\section*{Drude reflectivity of a liquid semiconductor: margin comments}

\paragraph{The statement.} A melt fills $z>0$ behind a flat surface, vacuum lies at $z<0$, and light of angular frequency $\omega$ arrives along the normal. The melt is nonmagnetic and uniform. Its polarisation comes from free carriers alone, with density $N_e$, charge $-e$, mass $m$ and scattering time $\tau$, and the current at a point depends on the field at that point. In SI units $\omega_p^2=N_e e^2/(\varepsilon_0 m)$, and complex amplitudes multiply $e^{-i\omega t}$. With $x=\omega\tau$ and $y=\omega_p\tau$,
\begin{equation}
\varepsilon=1-\frac{y^2}{1+x^2}+i\,\frac{y^2}{x(1+x^2)},\qquad
R=\left|\frac{\sqrt{\varepsilon}-1}{\sqrt{\varepsilon}+1}\right|^2 .
\label{general}
\end{equation}
The comments below rebuild this from a model with four unknowns: two real amplitudes of one velocity, one reflected wave and one transmitted wave.

\paragraph{Why one velocity is enough.} Let each carrier collide with probability $dt/\tau$ in a time $dt$, whatever its velocity, and let the mean velocity just after a collision be zero. The average over all carriers then obeys
\begin{equation}
\bar v(t+dt)=\left(1-\frac{dt}{\tau}\right)\left(\bar v(t)-\frac{eE}{m}\,dt\right)+O(dt^2),
\end{equation}
because the carriers that collided gain a velocity of order $dt$ and are a fraction of order $dt$. Hence
\begin{equation}
\frac{d\bar v}{dt}=-\frac{\bar v}{\tau}-\frac{eE}{m}.
\end{equation}
The many-carrier problem has become a problem for one variable.

\paragraph{Where the two parts of $\varepsilon$ come from.} Put $E=E_0\cos\omega t$, $v_0=eE_0\tau/m$ and $\bar v=v_0(a\cos\omega t+b\sin\omega t)$. Matching the cosine and sine terms gives
\begin{equation}
\begin{pmatrix}1&x\\-x&1\end{pmatrix}\begin{pmatrix}a\\b\end{pmatrix}
=\begin{pmatrix}-1\\0\end{pmatrix},\qquad
a=-\frac{1}{1+x^2},\quad b=-\frac{x}{1+x^2}.
\label{velocity}
\end{equation}
Since $a\cos\omega t+b\sin\omega t$ is the real part of $(a+ib)e^{-i\omega t}$, the current $-N_e e\bar v$ defines the conductivity
\begin{equation}
\sigma=-\varepsilon_0\omega_p^2\tau\,(a+ib)=\varepsilon_0\omega_p^2\tau\,\frac{1+ix}{1+x^2}.
\end{equation}
In Ampère's law the carrier current and the vacuum displacement current add up to $(\sigma-i\omega\varepsilon_0)E=-i\omega\varepsilon_0\varepsilon E$. Therefore $\varepsilon=1+i\sigma/(\varepsilon_0\omega)$, which is the first half of \eqref{general}. The in-phase velocity $a$ makes the imaginary part, and the quadrature velocity $b$ lowers the real part.

\paragraph{Which square root?} Inside the melt the wave equation gives $E\propto e^{i\tilde n\omega z/c}$ with $\tilde n^2=\varepsilon$. Write $\tilde n=n+i\kappa$. The field must decay towards large $z$, so $\kappa>0$. Because $2n\kappa=\operatorname{Im}\varepsilon>0$, also $n>0$. The opposite root would turn $R$ into $1/R$.

\paragraph{The surface as two equations.} For unit incident amplitude let $r$ and $s$ be the reflected and transmitted electric amplitudes at $z=0$. Continuity of $E$ and of the magnetic field, which is proportional to $dE/dz$, gives
\begin{equation}
\begin{pmatrix}-1&1\\1&\tilde n\end{pmatrix}\begin{pmatrix}r\\s\end{pmatrix}
=\begin{pmatrix}1\\1\end{pmatrix},\qquad
r=\frac{1-\tilde n}{1+\tilde n},\quad s=\frac{2}{1+\tilde n}.
\label{surface}
\end{equation}
Then $R=|r|^2$ is the second half of \eqref{general}.

\paragraph{Removing the complex root.} From $n^2+\kappa^2=|\varepsilon|$ and $n^2-\kappa^2=\varepsilon_1$, where $\varepsilon_1=\operatorname{Re}\varepsilon$, follows $2n=\sqrt{2(|\varepsilon|+\varepsilon_1)}$. Since $|\tilde n\mp1|^2=|\varepsilon|+1\mp2n$,
\begin{equation}
R=\frac{1+|\varepsilon|-\sqrt{2(|\varepsilon|+\varepsilon_1)}}{1+|\varepsilon|+\sqrt{2(|\varepsilon|+\varepsilon_1)}},
\label{closed}
\end{equation}
\begin{equation}
\varepsilon_1=1-\frac{y^2}{1+x^2},\qquad
|\varepsilon|=\sqrt{\frac{(y^2-x^2)^2+x^2}{x^2(1+x^2)}} .
\end{equation}
This is the model's solution in real quantities.

\paragraph{Numbers for a model of liquid silicon.} The probe has a vacuum wavelength of 1550 nm. The model assumes 50 atoms per nm$^3$, four free electrons per atom with the free-electron mass, and $\tau=0.2$ fs. These choices give $\hbar\omega_p=16.6$ eV, $x=0.243$ and $y=5.05$. Equation \eqref{velocity} yields $a=-0.944$ and $b=-0.229$, hence
\begin{equation}
\varepsilon=-23.0+98.9\,i,\qquad \tilde n=6.27+7.89\,i .
\end{equation}
The reflected amplitude from \eqref{surface} has real part $-0.874$ and imaginary part $-0.137$. The three routes compare as follows.

\begin{center}
\begin{tabular}{ll}
Route & $R$\\ \hline
Four-unknown model, \eqref{velocity} and \eqref{surface} & 0.7822\\
Real closed form, \eqref{closed} & 0.7822\\
General statement, \eqref{general} & 0.7822
\end{tabular}
\end{center}

The agreement is an identity in $x$ and $y$, since each step above holds for every positive $x$ and $y$. The value of $R$ belongs to the assumed parameters.

\paragraph{Where the missing light goes.} The time-averaged heat per volume is $\tfrac12\operatorname{Re}\sigma\,|E|^2$, with $\operatorname{Re}\sigma=\varepsilon_0\omega\operatorname{Im}\varepsilon$. Divide its depth integral by the incident flux $\tfrac12\varepsilon_0c$ for unit amplitude, and set $u=\omega z/c$:
\begin{equation}
A=\int_0^\infty 2n\kappa\,|s|^2e^{-2\kappa u}\,du=n|s|^2=\frac{4n}{(n+1)^2+\kappa^2}=1-R .
\end{equation}
The model melt turns the fraction $A=0.218$ of the probe light into heat.

\paragraph{Why $\omega<\omega_p$ does not give $R=1$.} Here $\omega_p/\omega=20.8$, yet $R$ stays below one. Let $\tau\to\infty$ at fixed $\omega<\omega_p$. Then $\varepsilon\to1-\omega_p^2/\omega^2<0$, the index becomes $i\kappa$, and $|i\kappa-1|=|i\kappa+1|$ gives $R\to1$. At finite $\tau$ the in-phase velocity $a$ is nonzero, so $\operatorname{Im}\varepsilon>0$, $n>0$ and $A>0$. The loss of reflectivity is the work done against scattering.

\paragraph{What ``fills $z>0$'' asks of the melt depth.} The intensity inside falls by a factor $e$ over
\begin{equation}
\delta=\frac{c}{2\kappa\omega}=\frac{\lambda}{4\pi\kappa},
\end{equation}
where $\lambda$ is the vacuum wavelength. In the model $\delta=15.6$ nm. For a melt of finite depth $d$, a wave that goes down to the solid and back carries the amplitude factor $e^{-2\kappa\omega d/c}=e^{-d/\delta}$. At an assumed depth of 100 nm this factor is 0.166\,\%.

\paragraph{What one reading of $R$ cannot tell.} Equation \eqref{closed} is one condition on the two unknowns $N_e$ and $\tau$. Take a second assumed scattering time, 0.3 fs, keep the wavelength and the mass, and solve \eqref{closed} for the density that leaves $R$ unchanged. The result is $N_e=119$ nm$^{-3}$, against 200 nm$^{-3}$ in the first parameter set. Both model melts reflect the same fraction at this wavelength, so that fraction alone does not determine carrier density and scattering time separately.

The plot below shows the density that \eqref{closed} requires at each scattering time, with the reflectivity held at $R=0.782$, the wavelength at 1550 nm and the mass at the free-electron value. Every point on the curve is a model melt with this same $R$, and a longer scattering time goes with a lower density. The vertical lines mark the scattering times of the two parameter sets.

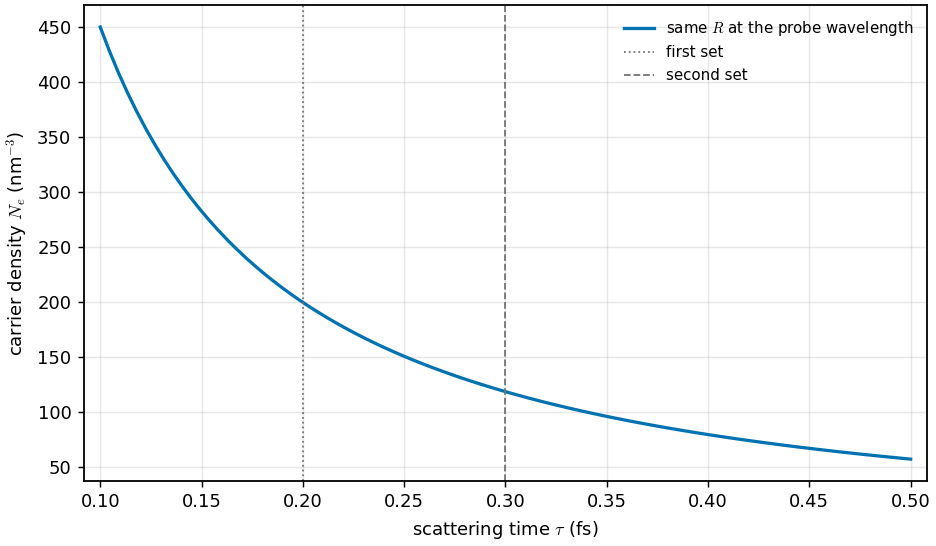

